# Appendix: Laplace pressure and the Kelvin equation

## 1. Premises and conventions

A liquid (index $l$) and its vapour (index $v$) of one component are separated by a curved interface. The derivation uses these premises.

1. The temperature $T$ is uniform, and gravity is neglected, so the pressure is uniform within each phase. The liquid has pressure $p_l$ and the vapour has pressure $p$.
2. The interface is a surface without thickness. It holds no matter and contributes $\gamma A$ to the Helmholtz energy, where $A$ is its area. The surface tension $\gamma$ is independent of curvature and position.
3. The liquid has a constant molar volume $V_m$.
4. The vapour is an ideal gas, with molar volume $RT/p$ larger than $V_m$. $R$ without an index is the gas constant.
5. A pore is a rigid circular cylinder of radius $r$. Its wall enters through the contact angle $\theta$ alone, measured through the liquid, with $0\le\theta<\pi/2$.

The principal radii of curvature $R_1$ and $R_2$ are counted positive when the centre of curvature lies on the liquid side. Their curvature sum is

$$J=\frac1{R_1}+\frac1{R_2}.$$

The saturation pressure $p_0$ is the pressure at which liquid and vapour coexist across a flat interface at the same $T$.

## 2. Mechanical equilibrium: the Laplace pressure

Let the whole system be closed, with fixed total volume and temperature. At equilibrium its Helmholtz energy $F$ is stationary. Displace the interface along its normal, towards the vapour, by a small distance $\varepsilon$ that may vary over the surface and vanishes at its edge. The amount of matter in each phase is held fixed. Then

$$\delta F=-p_l\,\delta V_l-p\,\delta V_v+\gamma\,\delta A .$$

The total volume is fixed, so

$$\delta V_l=-\delta V_v=\int\varepsilon\,dA .$$

For the change of area, take a surface element with sides $s_1$ and $s_2$ along the principal directions. The displacement multiplies side $s_i$ by $1+\varepsilon/R_i$, because the side is an arc of radius $R_i$. The area of the element becomes

$$s_1s_2\left(1+\frac{\varepsilon}{R_1}\right)\left(1+\frac{\varepsilon}{R_2}\right)
=s_1s_2\left(1+J\varepsilon+\frac{\varepsilon^2}{R_1R_2}\right).$$

A variation of $\varepsilon$ along the surface also tilts the element, but this changes its area in second order in the gradient of $\varepsilon$. To first order, therefore,

$$\delta A=\int J\varepsilon\,dA,\qquad
\delta F=\int\left[\gamma J-(p_l-p)\right]\varepsilon\,dA .$$

Since $\delta F=0$ for every such $\varepsilon$, the bracket vanishes at each point:

$$p_l-p=\gamma\left(\frac1{R_1}+\frac1{R_2}\right).$$

This is the Laplace equation. If both centres of curvature lie on one side, the pressure is higher on that side. Calling that side "in" and taking both radii positive gives the equivalent form $p_{\rm in}-p_{\rm out}=\gamma(1/R_1+1/R_2)$.

## 3. Curvature of a drop and of a pore meniscus

**Drop.** For a spherical drop of radius $r$, both centres lie in the liquid and $R_1=R_2=r$. Hence

$$J=\frac2r .$$

**Meniscus.** Let the liquid lie below the vapour in a vertical pore, and let the meniscus be smooth and symmetric about the pore axis. At distance $\rho$ from the axis, $\psi$ is the angle by which the surface rises outwards from the horizontal. The two principal curvatures have magnitudes $d(\sin\psi)/d\rho$ along the meridian and $\sin\psi/\rho$ around the axis. A meniscus that rises towards the wall has its centres of curvature in the vapour, so both terms enter $J$ with a minus sign:

$$J=-\frac1\rho\frac{d}{d\rho}(\rho\sin\psi).$$

The two pressures are uniform, so by the Laplace equation $J$ is constant over the meniscus. Integration gives

$$\rho\sin\psi=-\frac{J\rho^2}{2}+c .$$

Setting $\rho=0$ gives $c=0$, and therefore $\sin\psi=-J\rho/2$. This profile is a spherical cap of radius $-2/J$. At the wall, $\rho=r$ and $\psi=\pi/2-\theta$, so $\sin\psi=\cos\theta$ and

$$J=-\frac{2\cos\theta}{r}.$$

The radius of the cap is $r/\cos\theta$. The cap is a hemisphere when $\theta=0$; for a larger contact angle it is a shallower part of a larger sphere. The liquid pressure is

$$p_l=p-\frac{2\gamma\cos\theta}{r}.$$

## 4. Equality of the chemical potentials

Now hold the interface fixed and transfer an amount $dn$ from vapour to liquid. The volumes and the area do not change, so $\delta F=(\mu_l-\mu_v)\,dn$. Stationarity for either sign of $dn$ requires

$$\mu_l(T,p_l)=\mu_v(T,p).$$

The two chemical potentials are taken at different pressures. At constant temperature, each obeys $d\mu=V\,dp$, with $V$ the molar volume of the phase. Both integrations start from flat coexistence, where the two potentials have the common value $\mu_0$ at $p_0$:

$$\mu_l=\mu_0+\int_{p_0}^{p_l}V_m\,dp'=\mu_0+V_m(p_l-p_0),$$

$$\mu_v=\mu_0+\int_{p_0}^{p}\frac{RT}{p'}\,dp'=\mu_0+RT\ln\frac p{p_0}.$$

Equating them and inserting $p_l=p+\gamma J$ gives

$$RT\ln\frac p{p_0}=V_m\left(\gamma J+p-p_0\right).$$

With the dimensionless quantities

$$x=\frac p{p_0},\qquad K=\frac{\gamma V_mJ}{RT},\qquad \beta=\frac{V_mp_0}{RT},$$

the equilibrium condition reads

$$g(x)=K,\qquad g(x)=\ln x-\beta(x-1).$$

## 5. The Kelvin equation as a limit

The derivative is $g'(x)=1/x-\beta$. By premise 4, $\beta x=V_mp/(RT)<1$, so $g$ increases throughout the range considered, and there is at most one equilibrium pressure for a given $K$.

Let $\beta\to0$ at fixed $K$, which means a low saturation pressure at fixed $T$, $V_m$, $\gamma$ and $J$. For any fixed $\delta>0$,

$$g(e^{K\pm\delta})=K\pm\delta-\beta\left(e^{K\pm\delta}-1\right)\longrightarrow K\pm\delta .$$

For sufficiently small $\beta$, these two values lie on opposite sides of $K$, so the root lies between $e^{K-\delta}$ and $e^{K+\delta}$. Since $\delta$ can be chosen as small as desired, $\ln x\to K$. This is the Kelvin equation:

$$\ln\frac p{p_0}=\frac{\gamma V_mJ}{RT}.$$

The curvatures of Section 3 give its two forms:

$$\ln\frac p{p_0}=\frac{2\gamma V_m}{rRT}\quad\text{(drop)},\qquad
\ln\frac p{p_0}=-\frac{2\gamma V_m\cos\theta}{rRT}\quad\text{(pore meniscus)}.$$

A drop is in equilibrium with vapour above the saturation pressure, and a wetting meniscus with vapour below it.

For the meniscus, the term dropped in the limit can be bounded at finite $\beta<1$. Here $K<0$, while $g(1)=0$ and $g\to-\infty$ as $x\to0$, so the root lies in $0<x<1$. Writing the condition as $\ln x=K-\beta(1-x)$ then gives

$$e^{K-\beta}<x<e^{K}.$$

The Kelvin equation thus overestimates the equilibrium pressure of the meniscus by a factor smaller than $e^\beta$.

## 6. Direction of condensation

Let a reservoir hold the vapour at a chosen $x\le1$, with the meniscus in mechanical equilibrium. The expressions of Section 4 give

$$\frac{\mu_v-\mu_l}{RT}=g(x)-K .$$

Because $g$ increases, this difference is positive when $x$ exceeds the equilibrium value. Matter then passes from the vapour to the liquid, and the meniscus advances. In a cylinder of constant radius, $J$ stays the same as it advances, so condensation continues until the meniscus reaches the pore mouth. Below the equilibrium value the difference is negative, and the meniscus recedes. At fixed $\gamma$, $V_m$, $\theta$ and $T$, a narrower pore has a more negative $K$ and fills at a lower pressure.

## 7. Illustration: nitrogen in a porous silica dielectric

Consider N₂ at 77 K in a porous silica dielectric film of the MCM-41 type, modelled as a set of separate cylindrical pores. The model uses the following assumed parameters:

| Quantity | Assumed value |
|---|---|
| Pore radius $r$ | 2 nm |
| Surface tension $\gamma$ | 0.009 N/m |
| Liquid molar volume $V_m$ | 35 cm³/mol |
| Saturation pressure $p_0$ | 100 kPa |
| Contact angle $\theta$ | 0 |

With $\theta=0$ the meniscus is a hemisphere. The pressure drop from vapour to liquid is

$$p-p_l=\frac{2\gamma\cos\theta}{r},$$

which equals 9.00 MPa. The Kelvin exponent is $K=$ −0.492, and hence

$$\frac p{p_0}=e^K,$$

which equals 0.6114. The model meniscus is therefore in equilibrium at a vapour pressure of 61.1 kPa, below saturation.

How does the equilibrium pressure depend on the radius of the pore or drop? The plot shows $p/p_0$ from the two forms of the Kelvin equation against $r$, with $T=$ 77 K, $\gamma=$ 0.009 N/m, $V_m=$ 35 cm³/mol and, for the meniscus, $\theta=$ 0. As $r$ grows, both curves approach the value for a flat interface, the drop from above and the meniscus from below, and the departure is steepest at the smallest radii.

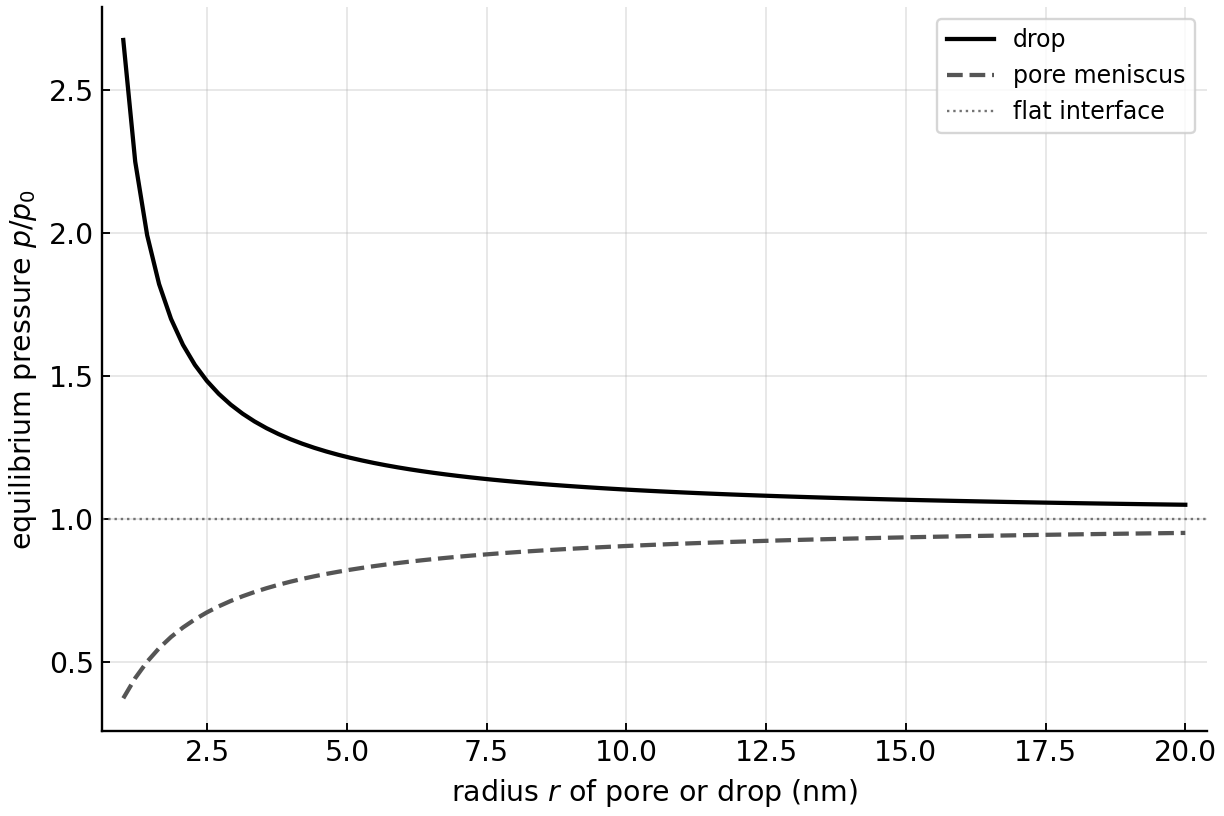

The neglected term is governed by $\beta=$ 0.00547. Solving $g(x)=K$ numerically, with this term retained, gives $p/p_0=$ 0.6101. This lies between the bounds $e^{K-\beta}=$ 0.6081 and $e^K=$ 0.6114, as Section 5 requires. The corresponding liquid pressure is $p_l=$ −8.94 MPa. It is negative, so the liquid in the model pore is under tension, and premise 3 is used down to this pressure.